\section*{How do I get the average energy of a configuration without working out its terms?}

\textbf{Question.} For two equivalent $p$ electrons the diagonal sum rule gives me the repulsion energies
\begin{equation}\label{eq:p2}
\begin{aligned}
E({}^3P)&=F^0-\tfrac{5}{25}F^2,\\
E({}^1D)&=F^0+\tfrac{1}{25}F^2,\\
E({}^1S)&=F^0+\tfrac{10}{25}F^2 .
\end{aligned}
\end{equation}
Weighting them with their degeneracies 9, 5 and 1, I find the mean $F^0-\tfrac{2}{25}F^2$. I would like the same mean for the configurations $4f^n$ from Pr$^{3+}$ ($n=2$) to Tm$^{3+}$ ($n=12$), but $4f^7$ has 3432 determinants, and I do not want to find all its terms first. Is there a formula for an arbitrary configuration, and how is it derived? Also, the $4f$ electrons interact with the closed shells of the ion. Why should that interaction leave the separations of the terms unchanged?

\bigskip
\textbf{Answer.} The weighted mean is a trace, and a trace can be evaluated in the basis of determinants without finding a single term. The derivation has three steps: write the trace as a sum of pair energies, count how often each pair occurs, and sum the pair energy over a complete shell. The last step also answers your question about closed shells.

\subsection*{1. Premises and conventions}

\textbf{(i) Hamiltonian.} The electrons are nonrelativistic and move around a fixed point nucleus of charge $Ze$, with no external field and no spin-dependent interaction. With $\kappa=e^2/(4\pi\varepsilon_0)$,
\begin{equation}\label{eq:H}
\begin{gathered}
H=\sum_p h(p)+\sum_{p<q}v(p,q),\\
h=-\frac{\hbar^2}{2m_e}\nabla^2-\frac{Z\kappa}{r},\qquad
v(1,2)=\frac{\kappa}{r_{12}},
\end{gathered}
\end{equation}
where $p$ and $q$ number the electrons.

\textbf{(ii) Orbitals.} A shell $a$ is specified by a principal quantum number and an orbital quantum number $l_a$. It contains $g_a=4l_a+2$ spin orbitals
\begin{equation}\label{eq:orb}
\phi_i=\frac{u_a(r)}{r}\,Y_{l_am}(\Omega)\,\chi_\sigma ,\qquad i=(a,m,\sigma),
\end{equation}
with $m=-l_a,\dots,l_a$ and $\sigma=\pm\tfrac12$. The spin orbitals of all shells are orthonormal. The radial function $u_a$ is real, and it is the same for every $m$, every $\sigma$ and every state of the configuration.

\textbf{(iii) Configuration.} A configuration is a set of occupation numbers $n_a$. Choosing $n_a$ of the $g_a$ spin orbitals in each shell gives
\begin{equation}\label{eq:D}
D=\prod_a\binom{g_a}{n_a}
\end{equation}
orthonormal Slater determinants $\Phi$. The energies of the configuration are defined as the eigenvalues of the $D\times D$ matrix of $H$ between these determinants. Matrix elements to other configurations are left out.

The direct and exchange Slater integrals are
\begin{equation}\label{eq:FG}
\begin{aligned}
F^k(ab)&=\kappa\int_0^\infty\!\!\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,
u_a^2(r_1)\,u_b^2(r_2)\,dr_1dr_2,\\
G^k(ab)&=\kappa\int_0^\infty\!\!\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,
u_a(r_1)u_b(r_1)\,u_a(r_2)u_b(r_2)\,dr_1dr_2,
\end{aligned}
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r_1$ and $r_2$. The superscript $k$ is an index, and no numerical denominators are absorbed into the integrals. Within one shell the two definitions coincide: $G^k(aa)=F^k(aa)$.

\subsection*{2. The weighted mean is a trace}

The components of the total orbital angular momentum and of the total spin act on $m$ and $\sigma$ without moving an electron out of its shell. They therefore map the space of the $D$ determinants into itself, and they commute with $H$. The eigenstates consequently fall into terms $\tau$, each consisting of $(2L_\tau+1)(2S_\tau+1)$ states with one energy $E_\tau$. If a pair $LS$ occurs several times, each occurrence counts as a separate term. The average energy is defined by
\begin{equation}\label{eq:def}
E_{\rm av}=\frac1D\sum_\tau(2L_\tau+1)(2S_\tau+1)\,E_\tau .
\end{equation}
The sum contains every eigenvalue as often as it occurs, so it is the trace of the matrix of $H$. A trace has the same value in every orthonormal basis, and hence
\begin{equation}\label{eq:trace}
E_{\rm av}=\frac1D\sum_\Phi\langle\Phi|H|\Phi\rangle .
\end{equation}

For the two-electron integrals I write
\begin{equation}
\langle ij|v|i'j'\rangle=\int\phi_i^*(1)\,\phi_j^*(2)\,v(1,2)\,\phi_{i'}(1)\,\phi_{j'}(2)\,d1\,d2 ,
\end{equation}
with spin sums included in the integration. Expand both determinants in $\langle\Phi|H|\Phi\rangle$ as sums over permutations. By orthonormality, a contribution to $h(p)$ vanishes unless the two permutations agree. A contribution to $v(p,q)$ vanishes unless they agree or differ by the interchange of $p$ and $q$, and the interchange brings a minus sign. This gives the diagonal Slater--Condon rule,
\begin{equation}\label{eq:diag}
\begin{gathered}
\langle\Phi|H|\Phi\rangle=\sum_{i\in\Phi}\langle i|h|i\rangle+\sum_{i<j\in\Phi}(J_{ij}-K_{ij}),\\
J_{ij}=\langle ij|v|ij\rangle,\qquad K_{ij}=\langle ij|v|ji\rangle .
\end{gathered}
\end{equation}
Both $J_{ij}$ and $K_{ij}$ are symmetric in $i$ and $j$, and their definitions show that $J_{ii}=K_{ii}$.

The operator $h$ is spherically symmetric and does not act on spin. For two spin orbitals $i$, $i'$ of the same shell $a$, therefore,
\begin{equation}\label{eq:one}
\begin{gathered}
\langle i|h|i'\rangle=\delta_{ii'}I_a,\\
I_a=\int_0^\infty u_a\left[-\frac{\hbar^2}{2m_e}\frac{d^2}{dr^2}
+\frac{\hbar^2l_a(l_a+1)}{2m_er^2}-\frac{Z\kappa}{r}\right]u_a\,dr .
\end{gathered}
\end{equation}
The one-electron part of \eqref{eq:diag} is thus $\sum_an_aI_a$ for every determinant. What remains to be averaged is the sum over pairs.

\subsection*{3. Counting the pairs}

Insert \eqref{eq:diag} into \eqref{eq:trace} and interchange the sum over determinants with the sum over pairs. Each pair energy $J_{ij}-K_{ij}$ is then multiplied by the fraction of determinants in which both $i$ and $j$ are occupied.

Let $i\ne j$ belong to the same shell $a$. With these two occupied, the other $n_a-2$ electrons of the shell are distributed over $g_a-2$ spin orbitals. The choices in the other shells cancel against the corresponding factors in $D$, so the fraction is
\begin{equation}\label{eq:frac1}
\binom{g_a-2}{n_a-2}\bigg/\binom{g_a}{n_a}=\frac{n_a(n_a-1)}{g_a(g_a-1)} .
\end{equation}
For $n_a=0$ or $1$ no determinant contains the pair, and the right side vanishes as it should.

Now let $i$ belong to shell $a$ and $j$ to a different shell $b$. The choices in the two shells are independent, so the fraction is
\begin{equation}\label{eq:frac2}
\frac{\binom{g_a-1}{n_a-1}}{\binom{g_a}{n_a}}\;
\frac{\binom{g_b-1}{n_b-1}}{\binom{g_b}{n_b}}=\frac{n_an_b}{g_ag_b} .
\end{equation}
Neither fraction depends on which spin orbitals of the shells were picked. They can be taken outside the sums over $i$ and $j$, with the result
\begin{equation}\label{eq:Eav}
E_{\rm av}=\sum_an_aI_a+\sum_a\frac{n_a(n_a-1)}{2}\,U_{aa}+\sum_{a<b}n_an_b\,U_{ab},
\end{equation}
where
\begin{equation}\label{eq:U}
\begin{aligned}
U_{aa}&=\frac{1}{g_a(g_a-1)}\sum_{i\in a}\sum_{j\in a}(J_{ij}-K_{ij}),\\
U_{ab}&=\frac{1}{g_ag_b}\sum_{i\in a}\sum_{j\in b}(J_{ij}-K_{ij})\qquad(a\ne b).
\end{aligned}
\end{equation}
In $U_{aa}$ I have replaced the sum over $i<j$ by half the sum over ordered pairs, which accounts for the factor $\tfrac12$ in \eqref{eq:Eav}. I have also added the terms $i=j$, which are zero because $J_{ii}=K_{ii}$.

The quantities $U_{aa}$ and $U_{ab}$ are the mean repulsions per pair, and their coefficients in \eqref{eq:Eav} are the numbers of electron pairs. The sums in \eqref{eq:U} run over complete shells, whatever the occupation numbers are. This is what allows them to be done in closed form.

\subsection*{4. Summing over a complete shell}

Let $\omega$ be the angle between the position vectors of electrons 1 and 2, and let $P_k$ be a Legendre polynomial. I use the multipole expansion
\begin{equation}\label{eq:multi}
v(1,2)=\kappa\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\,P_k(\cos\omega),
\end{equation}
the addition theorem of the spherical harmonics
\begin{equation}\label{eq:add}
\sum_{m=-l}^{l}Y_{lm}(\Omega_1)\,Y_{lm}^*(\Omega_2)=\frac{2l+1}{4\pi}\,P_l(\cos\omega),
\end{equation}
and the relation between a $3j$ symbol and the integral of three Legendre polynomials,
\begin{equation}\label{eq:A}
A_k(l,l')\equiv\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^{2}
=\frac12\int_{-1}^{1}P_l(x)P_k(x)P_{l'}(x)\,dx .
\end{equation}
This coefficient vanishes unless $l+k+l'$ is even and $|l-l'|\le k\le l+l'$, so the sums over $k$ below are finite.

Two consequences are needed. First, write \eqref{eq:add} for degree $\lambda$, multiply by $Y_{lm}(\Omega_2)$ and integrate. Orthonormality of the harmonics gives
\begin{equation}\label{eq:proj}
\int P_\lambda(\cos\omega)\,Y_{lm}(\Omega_2)\,d\Omega_2
=\delta_{\lambda l}\,\frac{4\pi}{2l+1}\,Y_{lm}(\Omega_1).
\end{equation}
Second, expand a product of two Legendre polynomials in Legendre polynomials. Since $\int_{-1}^1P_\lambda^2\,dx=2/(2\lambda+1)$, the coefficients follow from \eqref{eq:A}:
\begin{equation}\label{eq:prod}
P_k(x)P_{l'}(x)=\sum_\lambda(2\lambda+1)\,A_k(\lambda,l')\,P_\lambda(x).
\end{equation}

Now take two spin orbitals $i=(a,m,\sigma)$ and $i'=(a,m',\sigma')$ of one shell, and let $j$ run over all of shell $b$, which may be $a$ itself. The average needs the case $i=i'$, and the discussion of closed shells needs $i\ne i'$ as well.

\textbf{Direct sum.} For coinciding directions $P_l(1)=1$, so \eqref{eq:add} shows that the density of the complete shell, summed over spin, is spherical:
\begin{equation}
\sum_{j\in b}|\phi_j(2)|^2=\frac{g_b}{4\pi}\,\frac{u_b^2(r_2)}{r_2^2}.
\end{equation}
Multiply this by \eqref{eq:multi} and integrate over $\Omega_2$. By \eqref{eq:proj} with $l=0$, the terms with $k>0$ vanish and the term $k=0$ gives $4\pi$. The resulting potential for electron 1 depends on $r_1$ alone. The integral over $\Omega_1$ and the spin sum then give $\delta_{mm'}\delta_{\sigma\sigma'}$, and the radial integral is $F^0$:
\begin{equation}\label{eq:direct}
\sum_{j\in b}\langle ij|v|i'j\rangle=\delta_{ii'}\,g_b\,F^0(ab).
\end{equation}

\textbf{Exchange sum.} In $\langle ij|v|ji'\rangle$ the spin sum for electron 1 requires $\sigma_j=\sigma$, and that for electron 2 requires $\sigma_j=\sigma'$. Summing over $\sigma_j$ therefore gives $\delta_{\sigma\sigma'}$, with no factor 2. The sum over $m_j$ is the left side of \eqref{eq:add} with $l=l_b$, and the radial integral of the $k$th multipole is $G^k(ab)$. Thus
\begin{equation}
\begin{gathered}
\sum_{j\in b}\langle ij|v|ji'\rangle=\delta_{\sigma\sigma'}\,(2l_b+1)\sum_kG^k(ab)\,T_k,\\
T_k=\frac1{4\pi}\iint Y_{l_am}^*(\Omega_1)\,P_k(\cos\omega)P_{l_b}(\cos\omega)\,
Y_{l_am'}(\Omega_2)\,d\Omega_1d\Omega_2 .
\end{gathered}
\end{equation}
Insert \eqref{eq:prod} for the product of Legendre polynomials. By \eqref{eq:proj}, the integral over $\Omega_2$ selects $\lambda=l_a$ and supplies the factor $4\pi/(2l_a+1)$. This cancels both the $1/(4\pi)$ in front and the $2\lambda+1$ in \eqref{eq:prod}. The integral over $\Omega_1$ gives $\delta_{mm'}$. Hence $T_k=\delta_{mm'}A_k(l_a,l_b)$, and
\begin{equation}\label{eq:exch}
\sum_{j\in b}\langle ij|v|ji'\rangle=\delta_{ii'}\,(2l_b+1)\sum_kA_k(l_a,l_b)\,G^k(ab).
\end{equation}

Setting $i=i'$ and subtracting \eqref{eq:exch} from \eqref{eq:direct}, we obtain the interaction of one spin orbital with a complete shell:
\begin{equation}\label{eq:W}
\begin{aligned}
W_{ab}&\equiv\sum_{j\in b}(J_{ij}-K_{ij})\\
&=g_bF^0(ab)-(2l_b+1)\sum_kA_k(l_a,l_b)\,G^k(ab).
\end{aligned}
\end{equation}
It is the same for every $i$ in shell $a$. The remaining sum over $i$ in \eqref{eq:U} is therefore a multiplication by $g_a$.

\subsection*{5. The mean repulsion per pair}

\textbf{Different shells.} Here $U_{ab}=W_{ab}/g_b$, and $(2l_b+1)/g_b=\tfrac12$, so
\begin{equation}\label{eq:Uab}
\boxed{\,U_{ab}=F^0(ab)-\frac12\sum_k
\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}^{2}G^k(ab)\,}
\end{equation}
The factor $\tfrac12$ is the fraction of spin orbitals in shell $b$ whose spin is parallel to that of a given electron in shell $a$. If $l_a=l_b$, the sum includes a term in $G^0$.

\textbf{One shell.} Here $U_{aa}=W_{aa}/(g_a-1)$. Write $l$ for $l_a$ and $F^k$ for $F^k(aa)=G^k(aa)$. From \eqref{eq:A}, $A_0(l,l)=1/(2l+1)$, so the exchange term with $k=0$ in \eqref{eq:W} is $-F^0$. Separating it gives
\begin{equation}\label{eq:Waa}
W_{aa}=(4l+2)F^0-F^0-(2l+1)\sum_{k>0}A_k(l,l)\,F^k .
\end{equation}
The exchange term with $k=0$ thus reduces the coefficient of $F^0$ to $4l+1$, the number of spin orbitals left for the second electron. Dividing by $g_a-1=4l+1$,
\begin{equation}\label{eq:Uaa}
\boxed{\,U_{aa}=F^0-\frac{2l+1}{4l+1}\sum_{k>0}
\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^{2}F^k\,}
\end{equation}
with $k=2,4,\dots,2l$. Each $F^k$ has a nonnegative integrand and is positive, so $U_{aa}<F^0$ for $l>0$.

Equations \eqref{eq:Eav}, \eqref{eq:Uab} and \eqref{eq:Uaa} are the formula you asked for. Under premises (i) to (iii) they hold for any number of open shells and any choice of the radial functions.

\textbf{Explicit coefficients.} When $l+k+l'=2s$ is even and the triangle condition is met, the squared $3j$ symbol has the closed form
\begin{equation}\label{eq:closed}
A_k(l,l')=\frac{(2s-2l)!\,(2s-2k)!\,(2s-2l')!}{(2s+1)!}
\left[\frac{s!}{(s-l)!\,(s-k)!\,(s-l')!}\right]^2 .
\end{equation}
For a $p$ shell it gives $A_2=\tfrac{2}{15}$, and for a $d$ shell $A_2=A_4=\tfrac{2}{35}$. For an $f$ shell it gives $A_2=\tfrac{4}{105}$, $A_4=\tfrac{2}{77}$ and $A_6=\tfrac{100}{3003}$. The prefactors in \eqref{eq:Uaa} are $\tfrac35$, $\tfrac59$ and $\tfrac7{13}$, respectively, so for equivalent electrons
\begin{equation}\label{eq:list}
\begin{aligned}
U_{ss}&=F^0,\\
U_{pp}&=F^0-\tfrac{2}{25}F^2,\\
U_{dd}&=F^0-\tfrac{2}{63}\,(F^2+F^4),\\
U_{ff}&=F^0-\tfrac{4}{195}F^2-\tfrac{2}{143}F^4-\tfrac{100}{5577}F^6 .
\end{aligned}
\end{equation}
The configuration $p^2$ has one pair, and the second line reproduces the mean that you found from \eqref{eq:p2}. For an $f$ electron paired with an $s$, $p$ or $d$ electron, \eqref{eq:Uab} gives
\begin{equation}\label{eq:list2}
\begin{aligned}
U_{fs}&=F^0-\tfrac1{14}G^3,\\
U_{fp}&=F^0-\tfrac3{70}G^2-\tfrac2{63}G^4,\\
U_{fd}&=F^0-\tfrac3{70}G^1-\tfrac2{105}G^3-\tfrac5{231}G^5,
\end{aligned}
\end{equation}
where the integrals in each line belong to the two shells concerned.

\subsection*{6. Closed shells shift all terms equally}

To prove that every term is shifted by the same amount, we must show that the closed shells contribute a multiple of the unit matrix. Label the closed shells by $c$, so that $n_c=g_c$, and write their spin orbitals first, in a fixed order, in every determinant.

\textbf{Diagonal elements.} The one-electron energies of the closed shells and the pairs formed within and between them are the same in every determinant. By \eqref{eq:U} they add up to
\begin{equation}\label{eq:core}
E_{\rm core}=\sum_c\left[g_cI_c+\frac{g_c(g_c-1)}{2}\,U_{cc}\right]+\sum_{c<c'}g_cg_{c'}U_{cc'} .
\end{equation}
An electron in an open shell $a$ interacts with a closed shell $c$ through $W_{ac}=g_cU_{ac}$, which by \eqref{eq:W} does not depend on its $m$ or $\sigma$. Apart from its repulsion with other open-shell electrons, it therefore contributes
\begin{equation}\label{eq:eps}
\epsilon_a=I_a+\sum_cg_cU_{ac}
\end{equation}
to every diagonal element.

\textbf{Off-diagonal elements.} The Slater--Condon rules distinguish three cases. Suppose first that two determinants differ in one spin orbital, $i$ against $i'$. Their occupation numbers are equal, so $i$ and $i'$ lie in the same open shell. Up to a sign, the matrix element is
\begin{equation}
\langle i|h|i'\rangle+\sum_j\big[\langle ij|v|i'j\rangle-\langle ij|v|ji'\rangle\big],
\end{equation}
with $j$ running over the spin orbitals common to both. The first term vanishes by \eqref{eq:one}. The part of the sum belonging to any closed shell vanishes by \eqref{eq:direct} and \eqref{eq:exch}, because $i\ne i'$.

If the determinants differ in two spin orbitals, the element is $\pm[\langle ij|v|i'j'\rangle-\langle ij|v|j'i'\rangle]$, formed from the four spin orbitals that they do not share. None of these belongs to a closed shell. If they differ in more than two, the element is zero.

The matrix of $H$ within the configuration is therefore
\begin{equation}\label{eq:split}
\Big(E_{\rm core}+\sum_{a\ \rm open}n_a\epsilon_a\Big)\mathbf 1+V_{\rm open},
\end{equation}
where $V_{\rm open}$ is the matrix of the repulsion among the open-shell electrons, calculated as if the closed shells were absent. Adding a multiple of the unit matrix raises all eigenvalues equally and changes no eigenvector. For given open-shell radial functions, the term separations and the differences $E_\tau-E_{\rm av}$ are thus determined by $V_{\rm open}$.

\subsection*{7. Numerical illustration: $4f^n$ from Pr$^{3+}$ to Tm$^{3+}$}

Model each ion by the closed shells $1s$, $2s$, $2p$, $3s$, $3p$, $3d$, $4s$, $4p$, $4d$, $5s$ and $5p$, which hold 54 electrons, and put the remaining $n$ electrons into $4f$. Then $n$ runs from 2 for Pr$^{3+}$ to 12 for Tm$^{3+}$. Equations \eqref{eq:Eav}, \eqref{eq:list} and \eqref{eq:split} give
\begin{equation}\label{eq:4f}
\begin{gathered}
E_{\rm av}=E_{\rm core}+n\,\epsilon_{4f}+V_{\rm av},\qquad
V_{\rm av}=\frac{n(n-1)}{2}\,(F^0-\Delta),\\
\Delta=\tfrac{4}{195}F^2+\tfrac{2}{143}F^4+\tfrac{100}{5577}F^6 .
\end{gathered}
\end{equation}
The first two contributions to $E_{\rm av}$ are common to all terms of a given ion. I evaluate the third, the mean repulsion within the $4f$ shell.

Assume a hydrogenic $4f$ radial function with an effective charge $Z^*$,
\begin{equation}\label{eq:u}
u^2(r)=\frac{\beta^9}{8!}\,r^8e^{-\beta r},\qquad\beta=\frac{Z^*}{2a_0},
\end{equation}
where $a_0$ is the Bohr radius. Let $Z^*=Z_0+nZ_1$, with the assumed model parameters $Z_0=10$ and $Z_1=0.5$. All energies below belong to this model, and the symbols of the ions label the electron counts.

The integrand of $F^k$ is symmetric in $r_1$ and $r_2$, so the integral is twice that over $r_2<r_1$. In that region put $r_2=tr_1$, with $0<t<1$ and $dr_2=r_1\,dt$:
\begin{equation}
\begin{aligned}
F^k&=\frac{2\kappa\beta^{18}}{(8!)^2}\int_0^1dt\;t^{8+k}\int_0^\infty r_1^{16}\,e^{-\beta(1+t)r_1}\,dr_1\\
&=2\kappa\beta\,\frac{16!}{(8!)^2}\int_0^1\frac{t^{8+k}}{(1+t)^{17}}\,dt .
\end{aligned}
\end{equation}
In terms of the Hartree energy $E_h=\kappa/a_0$, which is 27.211 eV, we have $2\kappa\beta=Z^*E_h$. Hence
\begin{equation}\label{eq:gamma}
F^k=Z^*E_h\,\gamma_k,\qquad
\gamma_k=\binom{16}{8}\int_0^1\frac{t^{8+k}}{(1+t)^{17}}\,dt .
\end{equation}
The four integrals needed are
\begin{equation}
\begin{aligned}
\gamma_0&=0.050226,&\gamma_2&=0.028140,\\
\gamma_4&=0.018802,&\gamma_6&=0.013910.
\end{aligned}
\end{equation}
Substitution into \eqref{eq:4f} gives
\begin{equation}
\Delta=0.001090\,Z^*E_h,\qquad U_{ff}=F^0-\Delta=0.049137\,Z^*E_h .
\end{equation}
The table lists the results, together with the number $D=\binom{14}{n}$ of states over which each mean is taken.

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
Ion & $n$ & $D$ & $Z^*$ & $F^0$ (eV) & $\Delta$ (eV) & $V_{\rm av}$ (eV)\\
\hline
Pr$^{3+}$ & 2 & 91 & 11.0 & 15.03 & 0.326 & 14.7\\
Nd$^{3+}$ & 3 & 364 & 11.5 & 15.72 & 0.341 & 46.1\\
Pm$^{3+}$ & 4 & 1001 & 12.0 & 16.40 & 0.356 & 96.3\\
Sm$^{3+}$ & 5 & 2002 & 12.5 & 17.08 & 0.371 & 167.1\\
Eu$^{3+}$ & 6 & 3003 & 13.0 & 17.77 & 0.385 & 260.7\\
Gd$^{3+}$ & 7 & 3432 & 13.5 & 18.45 & 0.400 & 379.1\\
Tb$^{3+}$ & 8 & 3003 & 14.0 & 19.13 & 0.415 & 524.1\\
Dy$^{3+}$ & 9 & 2002 & 14.5 & 19.82 & 0.430 & 698.0\\
Ho$^{3+}$ & 10 & 1001 & 15.0 & 20.50 & 0.445 & 902.5\\
Er$^{3+}$ & 11 & 364 & 15.5 & 21.18 & 0.460 & 1139.9\\
Tm$^{3+}$ & 12 & 91 & 16.0 & 21.87 & 0.474 & 1412.0\\
\hline
\end{tabular}
\end{center}

Every $F^k$ of the model is proportional to $Z^*$, so $\Delta$ is the same fraction of $F^0$ in each row, namely 2.17 percent. From $4f^2$ to $4f^{12}$ the mean repulsion $V_{\rm av}$ grows by a factor of 96.0. This is the product of a factor 66 from the number of pairs and a factor 1.455 from the assumed contraction of the radial function.

Counting the pairs made $V_{\rm av}$ the product of $n(n-1)/2$ and the mean repulsion per pair $U_{ff}$, and the figure separates the effects of these two factors. The lower curve keeps $Z^*$ at its Pr$^{3+}$ value of 11.0, so it rises through the number of pairs alone and reaches 971 eV at $n=12$. The upper curve, which passes through the tabulated values, includes the contraction $Z^*=Z_0+nZ_1$ with $Z_0=10$ and $Z_1=0.5$ and reaches 1412 eV.

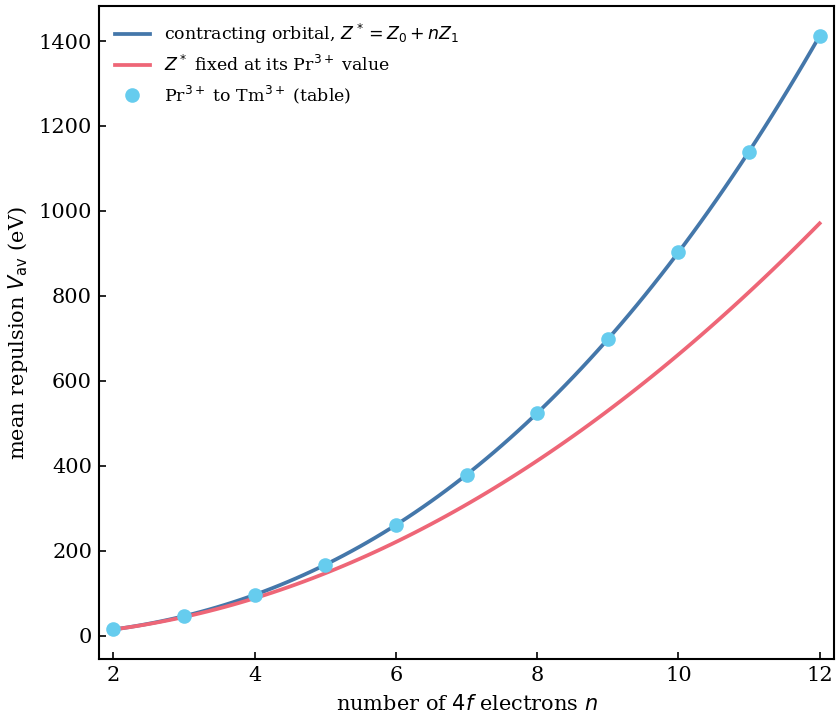

